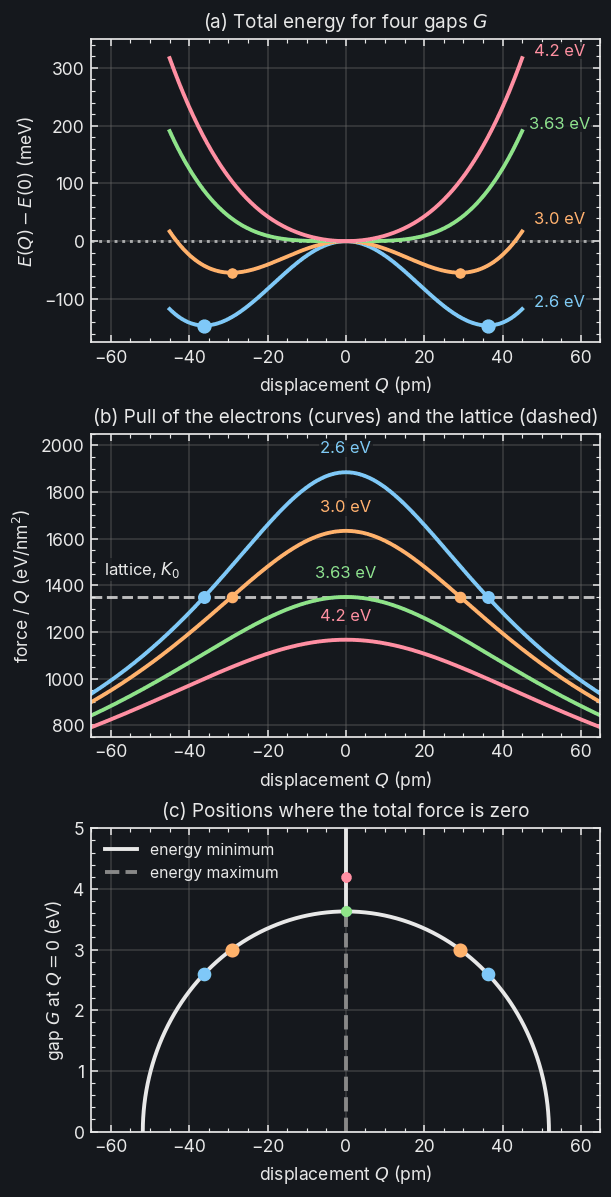

**Prediction: remove one of the two electrons from the lower level, and all four curves in (a) become single wells.**

The model couples an even and an odd level, separated by $G$ at the centre, through a displacement $Q$ of one sublattice. Its parameters are illustrative. Keep the coupling and the lattice stiffness $K_0$ fixed.

Start at the blue summit in (b). The outward pull comes from the filled level being pushed down as it mixes with the empty one, and each electron supplies half of it. Halve the summit's height and compare it with the dashed line: the lattice now wins at $Q=0$. Because the pull per displacement only weakens away from the centre, it wins everywhere else too. The other three curves start lower still, so no crossings remain in (b), and both pairs of off-centre minima in (a) vanish.

The instability itself survives, but only at smaller gaps. In (c), the arch should keep its shape and shrink by half in both directions. Its top drops to about 1.8 eV, and its feet move in to half their present distance from the centre. All four coloured gaps then lie above the arch, on the solid vertical line of stable centres.